## The Redhead peak condition: limits and scaling

**Beside the rate law.** Adatoms of one kind cover a fraction $\theta$ of a terrace and leave by first-order desorption. There is no incoming flux, readsorption or capture by steps or islands. The barrier $E$ per atom and the prefactor $\nu$ are positive constants. The temperature follows $T=T_0+\beta t$ with $\beta>0$, starting from coverage $\theta_0>0$. With Boltzmann's constant $k$, the desorption rate is

$$r=-\frac{d\theta}{dt}=\nu\theta\,e^{-E/kT}.\qquad(1)$$

All limits below are limits of this model. The numbers belong to a model adsorbate with $E$ = 1.5 eV, ramps of 0.1 and 10 K/s, an assumed prefactor of 10¹³ s⁻¹ and an assumed start at 300 K.

**Beside "the rate peaks".** Since $dT=\beta\,dt$, equation (1) gives

$$\frac{d\ln r}{dT}=\frac{E}{kT^2}-\frac{\nu}{\beta}e^{-E/kT}.$$

As $T$ increases from zero, the first term falls from infinity to zero and the subtracted term rises from zero. The slope therefore changes sign once, at a maximum $T_p$ that obeys the Redhead condition

$$\frac{E}{kT_p^2}=\frac{\nu}{\beta}e^{-E/kT_p}.\qquad(2)$$

The ramp passes through this maximum provided $T_p>T_0$. Because (1) is linear in $\theta$, the initial coverage multiplies the whole curve and leaves its position and width unchanged.

**Beside the dimensions.** The quantities $E/k$, $T_0$, $\nu$ and $\beta$ involve two dimensions, temperature and time, so they form two independent dimensionless groups:

$$\Lambda=\frac{\nu E}{k\beta},\qquad x_0=\frac{E}{kT_0}.$$

Here $\Lambda$ is the time needed to heat by $E/k$, in units of $1/\nu$. With $x=E/kT$, condition (2) becomes

$$x_p^2e^{x_p}=\Lambda,\qquad x_p=2W\!\left(\tfrac12\sqrt\Lambda\right),\qquad(3)$$

where $W$ is the principal Lambert function, defined by $W(y)e^{W(y)}=y$. The group $x_0$ is absent. Multiplying $\nu$ and $\beta$ by one factor leaves $T_p$ fixed; multiplying $E$ and $\beta$ by one factor multiplies $T_p$ by it.

**Beside large $\Lambda$: slow ramp, large prefactor or high barrier.** Put $L=\ln\Lambda$, so that $x_p=L-2\ln x_p$. Inserting $x_p\approx L$ on the right gives $L-2\ln L$. Inserting this in turn and expanding the logarithm gives

$$x_p=L-2\ln L+\frac{4\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right).\qquad(4)$$

Hence $T_p\approx(E/kL)(1+2\ln L/L)$. The peak temperature is proportional to $E$ up to logarithms, and depends logarithmically on $\beta/\nu$.

**Beside small $\Lambda$: fast ramp, small prefactor or low barrier.** Now write $x_p=\sqrt\Lambda\,e^{-x_p/2}$. Iteration gives $x_p=\sqrt\Lambda-\Lambda/2+O(\Lambda^{3/2})$. Substituting into $1/x_p=e^{x_p/2}/\sqrt\Lambda$ yields

$$T_p=\sqrt{\frac{E\beta}{k\nu}}+\frac{E}{2k}\left[1-\frac{\sqrt\Lambda}{4}+O(\Lambda)\right].\qquad(5)$$

The leading term is the geometric mean of $E/k$ and $\beta/\nu$, the temperature rise during the time $1/\nu$.

**Beside the crossover.** Differentiating (3) gives $d\ln\Lambda/d\ln x_p=x_p+2$. With $T_p=E/kx_p$, the local scaling exponents are

$$\frac{\partial\ln T_p}{\partial\ln\beta}=-\frac{\partial\ln T_p}{\partial\ln\nu}=\frac1{x_p+2},\qquad\frac{\partial\ln T_p}{\partial\ln E}=\frac{x_p+1}{x_p+2}.\qquad(6)$$

Both fractions tend to $1/2$ for small $\Lambda$; for large $\Lambda$ they tend to 0 and 1. We place the crossover where the two terms of $x_p+2$ are equal, at $\Lambda=4e^2$ and $T_p=E/2k$. Solved for each parameter with the others fixed, it lies at

$$\beta_\times=\frac{\nu E}{4e^2k},\qquad\nu_\times=\frac{4e^2k\beta}{E},\qquad E_\times=\frac{4e^2k\beta}{\nu}.$$

Compared with the ramp rate, the barrier has about the same effect on $T_p$ at small $\Lambda$ and a far stronger one at large $\Lambda$, as the plot of the two exponents in (6) shows. The curves separate from their common limit $1/2$, pass through $3/4$ for the barrier and $1/4$ for the ramp rate at the crossover, and approach 1 and 0 only logarithmically. Even at $\Lambda$ = 1.74 × 10¹⁸, the value for the slow ramp, the ramp-rate exponent is still 0.0271.

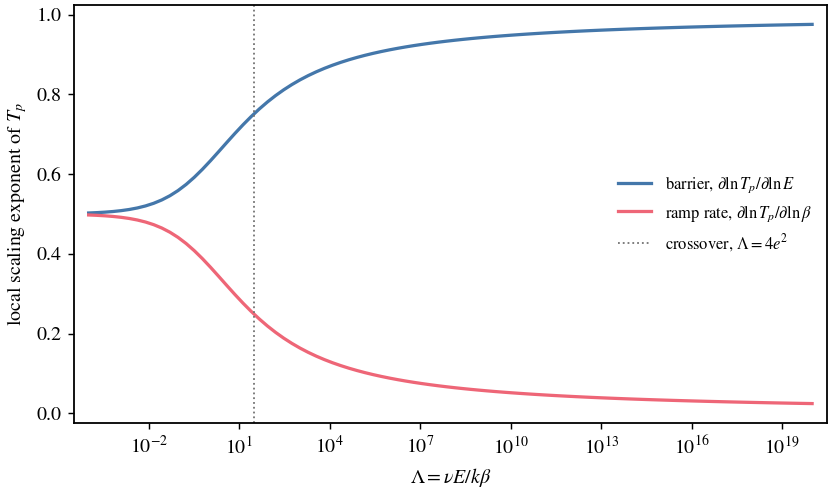

**Beside the starting temperature.** The rate initially rises if $x_0e^{x_0}>\nu T_0/\beta$. Otherwise it falls from the start, and the root of (2) is not a peak inside the ramp. Equivalent forms of the inequality are

$$\beta>\beta_c=\frac{\nu T_0}{x_0}e^{-x_0},\qquad E>E_c=kT_0\,W\!\left(\frac{\nu T_0}{\beta}\right).$$

At fixed $T_0$ this threshold cuts off the limits $\beta\to0$, $\nu\to\infty$ and $E\to0$. Just above it, (6) gives $T_p-T_0\approx T_0(\beta/\beta_c-1)/(x_0+2)$. At $E=E_c$ the root is $x_p=W(\nu T_0/\beta)$, which exceeds 2 if $\nu T_0/\beta>2e^2$. In that case, lowering the barrier moves the peak out of the ramp before the crossover is reached.

**Beside the coverage left at the peak.** Integrating (1) gives $\ln(\theta/\theta_0)=-\Lambda\int_x^{x_0}e^{-u}u^{-2}du$. Split this into two integrals extending to infinity and shift their lower limits to zero:

$$\ln\frac{\theta}{\theta_0}=-\frac{\Lambda e^{-x}}{x^2}J(x)+\frac{\beta_c}{\beta}J(x_0),\qquad J(x)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/x)^2}.\qquad(7)$$

Since $0<J<1$, the start term is smaller than $\beta_c/\beta$, and it vanishes as $T_0\to0$. By (3), the first term equals $-J(x_p)$ at the peak. The peak height follows from (1) and (2):

$$r_p=\nu\theta_pe^{-x_p}=\frac{\beta\theta_p}{w},\qquad w=\frac{kT_p^2}{E}.$$

For large $x$, expanding the denominator in (7) gives $J=1-2/x+O(x^{-2})$. For small $x$, substituting $v=xu$ gives $J=x\int_0^\infty e^{-xu}(1+u)^{-2}du=x+O(x^2\ln x)$. With $T_0\to0$, the limits and their leading corrections are:

| Quantity | Large $\Lambda$ | Small $\Lambda$ |
|---|---|---|
| $\theta_p/\theta_0$ | $e^{-1}(1+2/x_p)$ | $1-\sqrt\Lambda$ |
| $r_p/\theta_0$ | $(\beta/ew)(1+2/x_p)$ | $\nu(1-2\sqrt\Lambda)$ |

Faster heating thus drives the peak height toward the ceiling $\nu\theta_0$.

**Beside the width.** Set $z=(T-T_p)/w$ and $\epsilon=1/x_p$. Then $x_p-x=g(z)=z/(1+\epsilon z)$, and (1) with (2) gives $d\ln\theta/dz=-e^{g}$. For large $\Lambda$, use $g=z-\epsilon z^2+O(\epsilon^2)$:

$$\ln\frac{r}{r_p}=g(z)-\int_0^ze^{g(y)}dy=1+z-e^z+\epsilon h(z)+O(\epsilon^2),$$

$$h(z)=e^z(z^2-2z+2)-2-z^2.$$

At zeroth order the half-height points solve $e^z-z-1=\ln2$, giving $z_-$ = −1.46 and $z_+$ = 0.985. The cold flank is the longer one. At first order each point moves by $\epsilon h(z_\pm)/(e^{z_\pm}-1)$, so the full width at half maximum is

$$\Delta T\approx w\left(c_0-\frac{c_1}{x_p}\right),\qquad(8)$$

with $c_0=z_+-z_-$ = 2.446 and, from the difference of the two shifts, $c_1$ = 3.43.

For small $\Lambda$ and $T_0\to0$, use $\tau=\nu T/\beta=\Lambda/x$. At $\tau$ of order one, (1) and (7) give $\ln(r/\nu\theta_0)=-\tau+O(\Lambda\ln\Lambda)$. The rising half-height point has $x\approx\ln2$, so its $\tau$ is of order $\Lambda$. With $\ln(r_p/\nu\theta_0)\approx-2\sqrt\Lambda$, the width is $\Delta T\approx(\beta/\nu)(\ln2+2\sqrt\Lambda)$.

**Beside the two ramps.** The model has $\beta_c$ = 3.3 × 10⁻¹² K/s and $\beta_\times$ = 5.9 × 10¹⁵ K/s. Both ramps lie between these values, so each has a peak on the large-$\Lambda$ side of the crossover.

| Quantity | 0.1 K/s | 10 K/s |
|---|---|---|
| $\Lambda$ | 1.74 × 10¹⁸ | 1.74 × 10¹⁶ |
| $x_p$ from (3) | 34.90 | 30.56 |
| $T_p$ from (3), K | 498.8 | 569.7 |
| $T_p$ from three terms of (4), K | 499.0 | 570.0 |
| $T_p$ from $x_p\approx L$, K | 414.4 | 465.5 |
| $\partial\ln T_p/\partial\ln\beta$ | 0.0271 | 0.0307 |
| $\theta_p/\theta_0$ from (7) | 0.388 | 0.391 |
| $r_p/\theta_0$, s⁻¹ | 0.00271 | 0.209 |
| $\Delta T$ from (1) and (7), K | 33.7 | 43.7 |
| $\Delta T$ from (8), K | 33.6 | 43.5 |
| $E_c$, eV | 0.889 | 0.774 |

Raising the ramp rate by a factor of 100 shifts the peak by 70.8 K, which exceeds either width. The height grows by the smaller factor 77.2, because $w$ grows too. Keeping just $L$ in (4) puts the slow-ramp peak too low by 17%.

**Beside the inference of $E$.** For a given peak temperature, (2) reads $x_pe^{x_p}=\nu T_p/\beta$, so $E=kT_pW(\nu T_p/\beta)$. At fixed $T_p$ and $\beta$, it follows that $\partial\ln E/\partial\ln\nu=1/(x_p+1)$. A prefactor taken ten times too large raises the barrier inferred from the slow ramp by 0.096 eV.

Two ramps remove the prefactor. Equation (2) gives $\ln(\beta/T_p^2)=\ln(\nu k/E)-E/kT_p$, and subtracting this relation for peaks $T_1$ and $T_2$ at rates $\beta_1$ and $\beta_2$ leaves

$$E=\frac{kT_1T_2}{T_2-T_1}\ln\frac{\beta_2T_1^2}{\beta_1T_2^2}.$$

The two computed peaks return 1.50 eV.